\section*{Gummel's map for a saturated bipolar transistor: limits and scaling}

\subsection*{1. Problem and scaling}

Premises: bounded Lipschitz domain $\Omega$; three ohmic contacts of positive area, the rest of the boundary insulating; Boltzmann statistics; uniform permittivity $\varepsilon$ and intrinsic density $n_i$; bounded doping $C$ (donors positive); diffusivities $D_{n,p}$ and lifetimes $\tau_{n,p}$ that are given functions of position, bounded above and bounded below by positive constants; Shockley--Read--Hall traps with $n_1=p_1=n_i$. Contact data extend to bounded $H^1$ functions on $\Omega$.

Units: length $L$, potential $V_T=k_BT/q$, density $n_i$, diffusivity $D_0$, lifetime $\tau_0$. With Slotboom variables $u,v$,
\begin{equation}
n=e^{\psi}u,\qquad p=e^{-\psi}v,\qquad c=C/n_i ,
\end{equation}
the steady state obeys
\begin{equation}\label{sys}
\begin{aligned}
\Lambda^2\Delta\psi&=e^{\psi}u-e^{-\psi}v-c,\\
\nabla\!\cdot(d_ne^{\psi}\nabla u)&=\theta r\,(uv-1),\\
\nabla\!\cdot(d_pe^{-\psi}\nabla v)&=\theta r\,(uv-1),
\end{aligned}
\end{equation}
\begin{equation}
\Lambda^2=\frac{\varepsilon V_T}{qn_iL^2},\quad
\theta=\frac{L^2}{D_0\tau_0},\quad
r=\frac{1}{t_p(e^{\psi}u+1)+t_n(e^{-\psi}v+1)} .
\end{equation}
Here $d_{n,p}=D_{n,p}/D_0$ and $t_{n,p}=\tau_{n,p}/\tau_0$. At contact $j$ with scaled bias $U_j$,
\begin{equation}
u=e^{-U_j},\quad v=e^{U_j},\quad \psi=U_j+\operatorname{asinh}(c/2).
\end{equation}
On insulating parts all normal fluxes vanish.

Control parameters: bias spread $B=U_+-U_-$ (largest minus smallest $U_j$), doping bounds $c_-\le c\le c_+$, screening $\Lambda$, recombination $\theta$, and the profiles $d,t$. Multiplying all $D$ by $\alpha$ and all $\tau$ by $1/\alpha$ leaves \eqref{sys} unchanged; currents scale by $\alpha$.

\subsection*{2. Existence}

Let
\begin{equation}
K=\{(u,v):\ e^{-U_+}\le u\le e^{-U_-},\ \ e^{U_-}\le v\le e^{U_+}\}\subset L^2(\Omega)^2 .
\end{equation}
$K$ is bounded, closed and convex. The map $G:(u,v)\mapsto(u',v')$ has two steps.

\textbf{Poisson step.} Solve the first equation of \eqref{sys} for $\psi$. Its right side increases with $\psi$, so the solution is unique. At the corner $u=e^{-U_+}$, $v=e^{U_+}$ the right side is $2\sinh(\psi-U_+)-c$. Comparison there and at the opposite corner gives
\begin{equation}\label{psib}
U_-+\operatorname{asinh}\frac{c_-}{2}\ \le\ \psi\ \le\ U_++\operatorname{asinh}\frac{c_+}{2}.
\end{equation}
Truncating the exponentials outside this interval gives a monotone problem with a solution, and \eqref{psib} removes the truncation.

\textbf{Continuity step.} With $r$ evaluated at $(\psi,u,v)$, solve the linear problems
\begin{equation}\label{lin}
\begin{aligned}
-\nabla\!\cdot(d_ne^{\psi}\nabla u')+\theta r(u'v-1)&=0,\\
-\nabla\!\cdot(d_pe^{-\psi}\nabla v')+\theta r(uv'-1)&=0 .
\end{aligned}
\end{equation}
Where $u'>e^{-U_-}$, $v\ge e^{U_-}$ gives $u'v>1$. Testing with $(u'-e^{-U_-})_+$ makes both terms non-negative, so this function vanishes. The lower bound and $v'$ follow likewise. Hence $G(K)\subset K$.

\textbf{Compactness.} Testing \eqref{lin} with $u'$ minus its boundary extension bounds $\|\nabla u'\|_{L^2}$ uniformly on $K$; the same holds for $v'$. By Rellich's theorem $G(K)$ is precompact in $L^2$. If $(u,v)$ converges in $L^2$, monotonicity makes $\psi$ converge in $H^1$; along a subsequence the bounded coefficients converge almost everywhere, and uniqueness for \eqref{lin} fixes the limit. So $G$ is continuous. Schauder's theorem gives a fixed point: a bounded weak solution at every finite bias.

The bounds $K$ and \eqref{psib} contain neither $\Lambda$, $\theta$, $d$ nor $t$. These parameters shape the solution inside the bounds.

\subsection*{3. Doping}

For $c>0$,
\begin{equation}
\operatorname{asinh}\frac c2=
\begin{cases}
c/2-c^3/48+\dots,& c\to0,\\
\ln c+1/c^2+\dots,& c\to\infty .
\end{cases}
\end{equation}
The two terms under the root in $e^{\operatorname{asinh}(c/2)}=\tfrac12(c+\sqrt{c^2+4})$ are equal at $c=2$: the crossover doping is $2n_i$.

\subsection*{4. Bias}

In $K$, $e^{-B}\le uv\le e^{B}$, hence
\begin{equation}
|np-1|\le e^B-1=
\begin{cases}
B+B^2/2+\dots,&B\to0,\\
e^B(1-e^{-B}),&B\to\infty .
\end{cases}
\end{equation}
At $B=0$, $K$ is one point with $uv=1$ and zero currents: equilibrium. The bound on the excess reaches the equilibrium product at $B=\ln2$.

A second crossover lies in the neutral base (acceptor density $N$, quasi-Fermi splitting $wV_T$). Neutrality gives $n(n+N)=n_i^2e^w$ in physical densities. With $y=n/N$ and $x=(n_i/N)^2e^w$,
\begin{equation}
y=\frac{\sqrt{1+4x}-1}{2}=
\begin{cases}
x-x^2+\dots,&x\to0,\\
\sqrt x-\tfrac12+\tfrac1{8\sqrt x}+\dots,&x\to\infty .
\end{cases}
\end{equation}
The leading terms meet at $x=1$, that is at the voltage
\begin{equation}\label{vx}
V_\times=2V_T\ln(N/n_i).
\end{equation}
Exchanging $n$ and $p$ gives the same voltage for a donor-doped collector.

\subsection*{5. Screening}

Take a uniform equilibrium base of width $L=W$, freeze $u,v$, and add a small uniform doping $c_1$ with the end potentials held. Write the potential change as $c_1Y/(n+p)$, with scaled $n,p$. To first order in $c_1$,
\begin{equation}
\lambda^2Y''=Y-1,\quad Y(0)=Y(1)=0,\quad \lambda^2=\frac{\Lambda^2}{n+p}.
\end{equation}
The solution and its mean are
\begin{equation}
Y=1-\frac{\cosh[(x-\frac12)/\lambda]}{\cosh[1/(2\lambda)]},\qquad
\bar Y=1-2\lambda\tanh\frac1{2\lambda},
\end{equation}
where $x$ is now position divided by $W$. Limits:
\begin{equation}
\bar Y=
\begin{cases}
1-2\lambda+\dots,&\lambda\to0,\\
\dfrac1{12\lambda^2}-\dfrac1{120\lambda^4}+\dots,&\lambda\to\infty .
\end{cases}
\end{equation}
With the Debye length $L_D=\lambda W$, the leading terms meet at $W=\sqrt{12}\,L_D$.

\subsection*{6. Recombination}

Reduced model: flat $\psi$ and $v$ in the neutral base, $p=N$, and the recombination denominator replaced by $\tau_np$. The excess electron density $\nu$ then obeys $\nu''=\nu/\ell^2$ with $\ell^2=D_n\tau_n$. Let $\nu_E,\nu_C$ be its edge values and $s=W/\ell$, so $s^2=\theta$ for $D_0=D_n$, $\tau_0=\tau_n$, $L=W$. Integrating $q\nu/\tau_n$ over the base gives
\begin{equation}\label{jr}
J_R=\frac{qD_n}{\ell}(\nu_E+\nu_C)\tanh\frac s2 ,
\end{equation}
\begin{equation}
\tanh\frac s2=
\begin{cases}
\dfrac s2\left(1-\dfrac{s^2}{12}+\dots\right),&s\to0,\\
1-2e^{-s}+\dots,&s\to\infty .
\end{cases}
\end{equation}
The leading terms meet at $W=2\ell$. In saturation both edges contribute with the same sign.

\subsection*{7. Mobility contrast}

With $\kappa=\sup d_n/\inf d_n$, \eqref{psib} bounds the coefficient ratio in the electron equation:
\begin{equation}\label{ell}
\frac{\sup d_ne^\psi}{\inf d_ne^\psi}\le
\kappa\exp\!\left(B+\operatorname{asinh}\frac{c_+}2-\operatorname{asinh}\frac{c_-}2\right).
\end{equation}
Model slab: $\theta=0$, flat $\psi$, two equal layers with diffusivity ratio $\kappa\ge1$, unit drop of $u$ over unit length. Flux continuity gives gradients $2\kappa/(1+\kappa)$ and $2/(1+\kappa)$, so
\begin{equation}
\int_0^1u'^2dx-1=\left(\frac{\kappa-1}{\kappa+1}\right)^2=
\begin{cases}
\frac14(\kappa-1)^2[1-(\kappa-1)+\dots],&\kappa\to1,\\
1-4/\kappa+\dots,&\kappa\to\infty ,
\end{cases}
\end{equation}
where $u'$ is the derivative. The leading terms meet at $\kappa=3$.

\subsection*{8. Numbers: npn silicon model in saturation}

Conditions: 300 K; emitter, base and collector doping 10¹⁸, 10¹⁷ and 10¹⁶ cm$^{-3}$; contact voltages 0, 0.75 and 0.15 V in the same order; neutral base width 500 nm. Both junctions are forward biased. The relative permittivity is 11.7 (compiled value, Ioffe Institute). Assumed parameters: $n_i=$ 10¹⁰ cm$^{-3}$, $D_n=$ 20 cm$^2$/s, $\tau_n=$ 1000 ns. Quasi-Fermi potentials are taken flat across the junctions, and the edge densities in \eqref{jr} to leading order in $x$.

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
Thermal voltage $V_T$ & 25.9 mV\\
Bias spread $B$ & 29.0\\
Lower bound on $V_T\psi$ & −0.417 V\\
Upper bound on $V_T\psi$ & 1.23 V\\
Decimal logarithm of bound \eqref{ell}, $\kappa=1$ & 27.6\\
Base injection crossover $V_\times$ & 0.833 V\\
Collector injection crossover $V_\times$ & 0.714 V\\
Debye length $L_D$ in the base & 12.9 nm\\
Screening crossover width & 44.8 nm\\
Mean response $\bar Y$ & 0.948\\
Recombination crossover width & 8.94 × 10⁴ nm\\
Recombination parameter $s$ & 0.0112\\
Base recombination current $J_R$ & 0.0160 A/cm$^2$
\end{tabular}
\end{center}

The base--emitter voltage lies below the base crossover \eqref{vx}, and the base--collector voltage below the collector crossover. The base is wider than its screening crossover and narrower than its recombination crossover. The model transistor therefore sits on the high-doping, low-injection, strong-screening and weak-recombination sides of the crossovers.

The quasi-Fermi splitting $wV_T$ is varied in the neutral base, and the injection ratio $y=n/N$ is plotted with its two leading terms at fixed $N=$ 10¹⁷ cm$^{-3}$, $n_i=$ 10¹⁰ cm$^{-3}$ and $T=$ 300 K. The leading terms meet at $V_\times=$ 0.833 V, where the full result lies below both. At the base–emitter voltage of 0.75 V it is still close to the low-injection term.

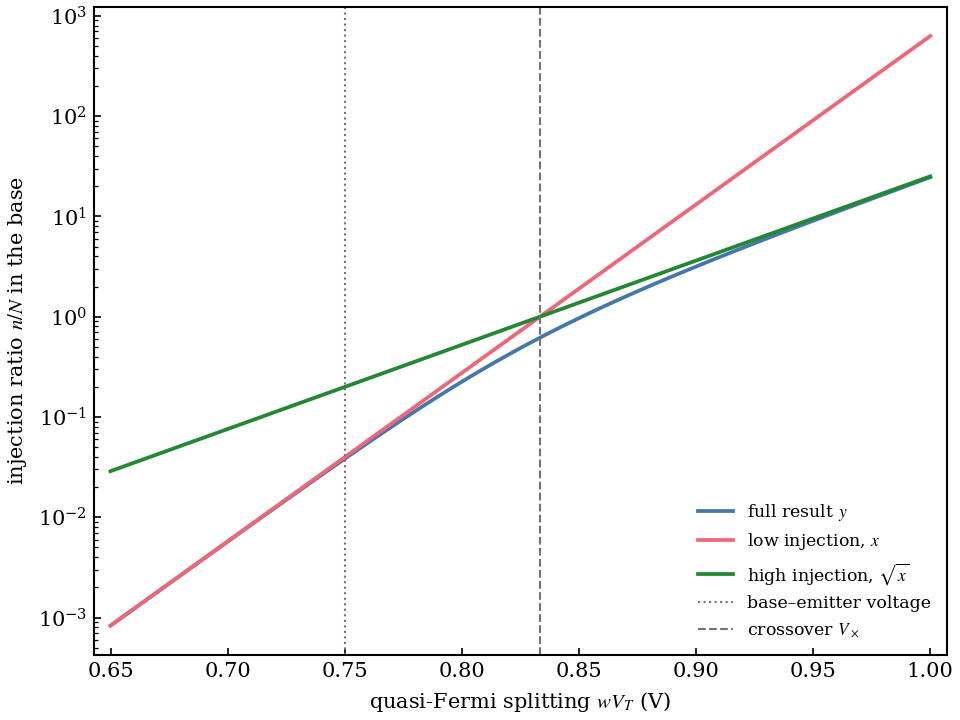

